Dear colleague,

The cell size of a dimer--adatom--stacking-fault (DAS) reconstruction on unstrained Si(111) follows, in a three-constant energy model, from one ratio: the cost of a corner divided by the gain from the walls. The $7\times7$ cell is the ground state when this ratio lies between $35/12$ and $63/16$. Below I derive this window twice, by two methods, and then list what each route assumes.

\section*{The model and its conventions}

Let $N$ be the side of the reconstructed cell in units of the $1\times1$ surface lattice constant. The DAS family has odd sizes, $N=3,5,7,\dots$ One $N\times N$ cell contains two triangular halves, one of them faulted, and it covers $N^2$ cells of the $1\times1$ lattice. The edges of the triangles are the domain walls. Three edges of length $N$ belong to each cell, because each cell has two triangles with three edges each and every edge is shared by two triangles. The walls meet at corner holes, one per cell.

I therefore write the surface energy of one $N\times N$ cell as an area term, a wall term and a corner term:
\begin{equation}
E_N = e_0N^2 - wN + c .
\label{cell}
\end{equation}
Here $w$ is the net gain from the three walls per unit of $N$, so each wall gains $w/3$ per surface lattice constant. The constant $c$ is the net cost of one corner, including the changes at the wall ends that meet there. The energy of the faulted area scales as $N^2$ and sits in $e_0$. I take $w>0$ and $c>0$.

The energies are surface excess energies at zero temperature, with silicon atoms exchanged with the bulk crystal. This convention lets us compare cells that contain different numbers of atoms. Since the surface is unstrained, the $1\times1$ cell has the same area for every $N$, and I take $e_0$, $w$ and $c$ to be independent of $N$. The ground state is then the size with the lowest energy per $1\times1$ cell,
\begin{equation}
e(N)=\frac{E_N}{N^2}=e_0-\frac{w}{N}+\frac{c}{N^2}.
\label{energy}
\end{equation}

The two terms compete. Small cells have more wall length per area, which lowers the energy, but they also have more corners per area, which raises it.

\section*{First derivation: growing the cell one step at a time}

Compare each size with the next one. From (\ref{energy}),
\begin{equation}
e(N+2)-e(N)=w\left[\frac1N-\frac1{N+2}\right]
-c\left[\frac1{N^2}-\frac1{(N+2)^2}\right].
\label{step1}
\end{equation}
The first bracket is $2/[N(N+2)]$. The second is a difference of squares, equal to the first bracket times the sum of the two reciprocals:
\begin{equation}
\frac1{N^2}-\frac1{(N+2)^2}
=\frac{2}{N(N+2)}\,\frac{2N+2}{N(N+2)} .
\end{equation}
Insert both and take out the common factor:
\begin{equation}
e(N+2)-e(N)=\frac{2w}{N(N+2)}
\left[1-\frac{c/w}{\rho_N}\right],
\qquad
\rho_N=\frac{N(N+2)}{2N+2}.
\label{step2}
\end{equation}

The prefactor is positive, so the bracket sets the sign. If $c/w>\rho_N$, the larger cell is lower in energy. If $c/w<\rho_N$, the smaller one is. At
\begin{equation}
\frac cw=\rho_N=\frac{N(N+2)}{2N+2}
\label{threshold}
\end{equation}
the sizes $N$ and $N+2$ are degenerate.

A comparison of neighbours does not yet identify the ground state, since a distant size might be lower still. The thresholds settle this. Their spacing is
\begin{equation}
\rho_{N+2}-\rho_N=1+\frac{1}{(N+1)(N+3)}>0 ,
\label{spacing}
\end{equation}
so $\rho_N$ rises with $N$ without bound. For a given $c/w$, the steps in (\ref{step2}) are therefore negative as long as $\rho_N<c/w$, and positive once $\rho_N>c/w$. Once the energy rises as the cell grows, it cannot fall again.

For $7\times7$ to be the single lowest size, the step from 5 to 7 must be negative and the step from 7 to 9 positive. The first condition is $c/w>\rho_5$, the second $c/w<\rho_7$. Hence
\begin{equation}
\frac{35}{12}<\frac cw<\frac{63}{16},
\label{window}
\end{equation}
or, in decimals, from 2.92 to 3.94. These conditions are also sufficient: every step from 3 up to 7 is then negative and every step beyond 7 is positive, and adding the steps shows that $e(M)>e(7)$ for every other allowed $M$. At the lower edge $5\times5$ and $7\times7$ share the ground state; at the upper edge $7\times7$ and $9\times9$ do.

\section*{Second derivation: the nearest reciprocal size}

This route compares no consecutive energies. It uses $x=1/N$ as the variable, in which (\ref{energy}) is a parabola. Completing the square gives
\begin{equation}
e(N)=e_0-\frac{w^2}{4c}
+c\left(\frac1N-x_*\right)^2,
\qquad x_*=\frac{w}{2c}.
\label{square}
\end{equation}
The first two terms do not depend on $N$. Since $c>0$, the energy is lowest for the allowed reciprocal $1/N$ that lies nearest to the target $x_*$. Finding the ground state has become a question of distances on a line.

The allowed points are $1/3,1/5,1/7,1/9,\dots$, in descending order. A target is nearer to $1/7$ than to any other allowed point when it lies between the two midpoints that separate $1/7$ from its neighbours. These midpoints are
\begin{equation}
\frac12\left(\frac17+\frac19\right)=\frac8{63},
\qquad
\frac12\left(\frac15+\frac17\right)=\frac6{35}.
\end{equation}
The $7\times7$ cell is thus the ground state for
\begin{equation}
\frac8{63}<\frac{w}{2c}<\frac6{35}.
\label{target}
\end{equation}
All three members are positive. Taking reciprocals reverses the inequalities, and division by 2 gives (\ref{window}) again.

For general neighbours the midpoint condition reads
\begin{equation}
\frac{w}{2c}=\frac12\left(\frac1N+\frac1{N+2}\right)
=\frac{N+1}{N(N+2)},
\end{equation}
which is the threshold (\ref{threshold}).

This form has a direct reading in your diffraction pattern. The reciprocal lattice of an $N\times N$ cell is $N$ times finer than that of the $1\times1$ cell, so $1/N$ is the spacing of the superlattice spots in units of the integral-order spacing. The wall and corner energies set a preferred spot spacing $x_*$, and the surface takes the allowed spacing closest to it.

\section*{A trap in rounding the cell size}

If $N$ is treated as continuous, (\ref{energy}) has its minimum at
\begin{equation}
N_*=\frac{2c}{w}=\frac1{x_*}.
\end{equation}
It is tempting to round $N_*$ to the nearest odd number, which would assign $7\times7$ to the range from 6 to 8. The window (\ref{window}) gives instead
\begin{equation}
\frac{35}{6}<N_*<\frac{63}{8}.
\end{equation}
The edges are the harmonic means of the neighbouring sizes, because it is the reciprocals that have to be compared. For $35/6<N_*<6$ rounding predicts $5\times5$, while the energy selects $7\times7$. For $63/8<N_*<8$ rounding predicts $7\times7$, while the energy selects $9\times9$.

\section*{A numerical example}

To show the selection at work, I use a model surface with an assumed wall gain $w=0.5$ eV and three assumed corner costs, $c=1.4$, 1.7 and 2.0 eV. These are illustrative parameters, and the energies that follow belong to the model. The ratios $c/w$ are 2.80, 3.40 and 4. The table lists the energy per $1\times1$ cell above the lowest size in each column, in meV.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $c=1.4$ eV & $c=1.7$ eV & $c=2.0$ eV\\
\hline
3 & 32.89 & 58.96 & 86.42\\
5 & 0 & 4.73 & 10.86\\
7 & 1.14 & 0 & 0.25\\
9 & 5.73 & 2.17 & 0\\
11 & 10.12 & 5.33 & 1.94\\
\hline
\end{tabular}
\end{center}

The ground state moves from $5\times5$ through $7\times7$ to $9\times9$ as corners become more expensive. In the middle column the preferred spot spacing is $x_*=0.147$, and the nearest allowed value is $1/7=0.143$.

\section*{How firmly can the model select $7\times7$?}

Keep $w$ fixed and vary $c$. The excess energy of $5\times5$ over $7\times7$ grows with $c$, and that of $9\times9$ over $7\times7$ falls. The smaller of the two is therefore largest where they are equal. For a general size $N\geq5$ this happens when $x_*$ lies midway between the reciprocals of $N-2$ and $N+2$:
\begin{equation}
\frac cw=\frac{N^2-4}{2N}.
\end{equation}
Inserting this ratio in (\ref{step2}) gives
\begin{equation}
e(N\pm2)-e(N)=\frac{2w}{N^3}.
\label{margin}
\end{equation}
By (\ref{square}), more distant sizes lie higher, so this is the largest energy margin that size $N$ can have at a given $w$. For $N=7$ and the assumed $w$ it is 2.92 meV per $1\times1$ cell. Multiplied by the $7^2$ cells it becomes $2w/7$, or 143 meV per $7\times7$ cell.

The rising line for $5\times5$ and the falling line for $9\times9$ cross at $c/w=3.21$, where both sizes lie 2.92 meV above $7\times7$. Plotted are their energies per $1\times1$ cell relative to $7\times7$ as functions of $c/w$, with $w$ held at 0.5 eV. Both lines are above zero only between the two edges of the window (\ref{window}), and the margin shrinks to zero at each edge.

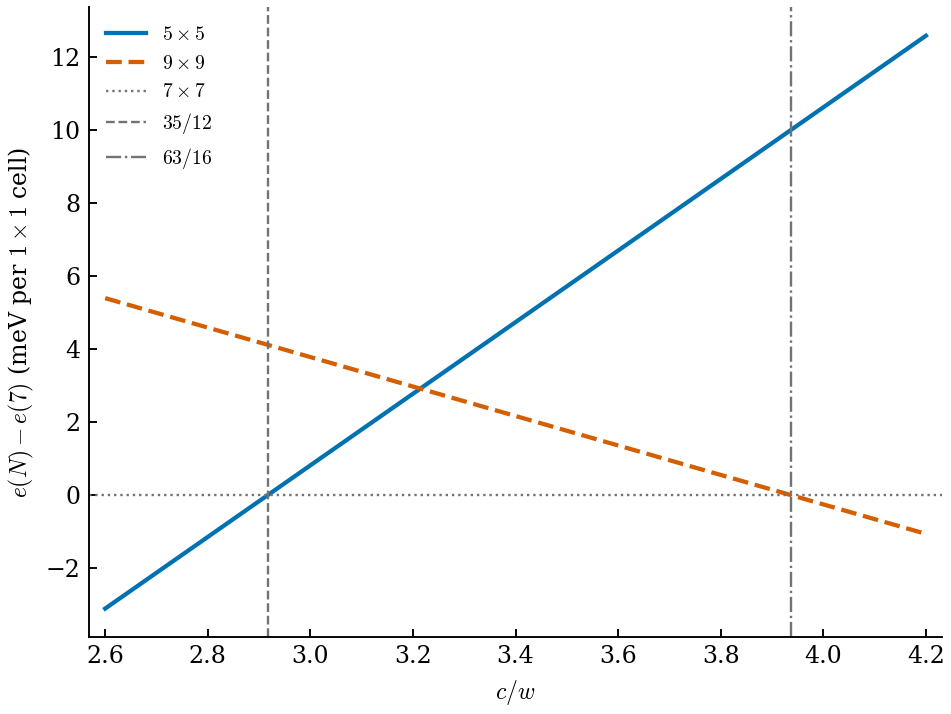

The window also sets the accuracy that a prediction needs. Its upper edge divided by its lower edge is
\begin{equation}
\frac{63/16}{35/12}=\frac{27}{20}.
\end{equation}
Suppose a calculated $c/w$ lies at the geometric mean of the edges, 3.39, and that $w$ and $c$ may each be wrong by a factor up to $f$ in either direction. The ratio may then be wrong by $f^2$. The prediction of $7\times7$ is secure if $f^2<\sqrt{27/20}$, that is, if $f<1.078$. Away from this centre, the tolerance towards the nearer edge is smaller.

\section*{Getting the ratio from three energies}

If you have calculated surface energies for the sizes 5, 7 and 9, you can extract both constants without knowing $e_0$. Define the slopes with respect to $1/N$:
\begin{equation}
D_{57}=\frac{e(5)-e(7)}{1/5-1/7},
\qquad
D_{79}=\frac{e(7)-e(9)}{1/7-1/9}.
\end{equation}
Equation (\ref{energy}) turns them into
\begin{equation}
D_{57}=-w+c\left(\frac15+\frac17\right),
\qquad
D_{79}=-w+c\left(\frac17+\frac19\right).
\end{equation}
Subtraction removes $w$, and back-substitution then gives it:
\begin{equation}
c=\frac{D_{57}-D_{79}}{1/5-1/9},
\qquad
w=c\left(\frac15+\frac17\right)-D_{57}.
\label{inverse}
\end{equation}
The window (\ref{window}) is the statement $D_{57}>0>D_{79}$. In the middle column of the table, $D_{57}=82.9$ meV and $D_{79}=-68.3$ meV, and (\ref{inverse}) returns $c=1.70$ eV and $w=0.500$ eV. Three energies fix the three constants whatever the true size dependence is. A fourth energy, say for $N=11$, therefore tests the form (\ref{energy}).

\section*{What each route assumes}

Both routes share the energy (\ref{energy}), with constants that do not depend on $N$, and the restriction to odd sizes from 3 upwards. They are independent as arguments, but they cannot check this common premise. They differ in what they need beyond it.

\textbf{The first route} needs $w>0$ and thresholds that rise with $N$. It does not need $c>0$: for $c\leq0$ every step in (\ref{step2}) is positive, and the smallest cell wins. It also survives a change in the energy. Suppose each $N\times N$ cell has a further energy $d/N$ with $d\geq0$, which adds $d/N^3$ to $e(N)$. With $w>0$ and $c>0$, the step becomes
\begin{equation}
e(N+2)-e(N)=\left(\frac1N-\frac1{N+2}\right)
\left[w-c\,s_N-d\,q_N\right],
\end{equation}
\begin{equation}
s_N=\frac1N+\frac1{N+2},
\qquad
q_N=\frac1{N^2}+\frac1{N(N+2)}+\frac1{(N+2)^2}.
\end{equation}
Both $s_N$ and $q_N$ fall with $N$, so the bracket still changes sign at most once, from negative to positive. The threshold between $N$ and $N+2$ is now
\begin{equation}
\frac cw=\frac{1-(d/w)\,q_N}{s_N}.
\end{equation}
A positive $d$ lowers both edges of the window. For an assumed $d=0.2$ eV and the same $w$, the edges move to 2.81 and 3.86.

\textbf{The second route} needs $c>0$ and an energy that is quadratic in $1/N$. The $d/N^3$ term breaks the identity (\ref{square}), so the nearest-point rule no longer follows from it. In return, the route does not need $w>0$. For $w\leq0$ the target $x_*$ is zero or negative, each larger cell is closer to it, and no finite size is the ground state. The rule also holds for any list of allowed sizes. If $N<M$ are neighbours in such a list, their boundary is the midpoint of their reciprocals, which gives
\begin{equation}
\frac cw=\frac{NM}{N+M}.
\end{equation}
Setting $M=N+2$ recovers (\ref{threshold}).

For your surface this means the following. Within the model, with $w$ and $c$ positive, a $7\times7$ ground state of unstrained Si(111) confines $c/w$ to the window (\ref{window}), edges included if degeneracy is allowed. It does not fix $w$ or $c$ separately, because multiplying both by the same positive factor leaves the selected size unchanged.

With best regards,\\
your colleague in theory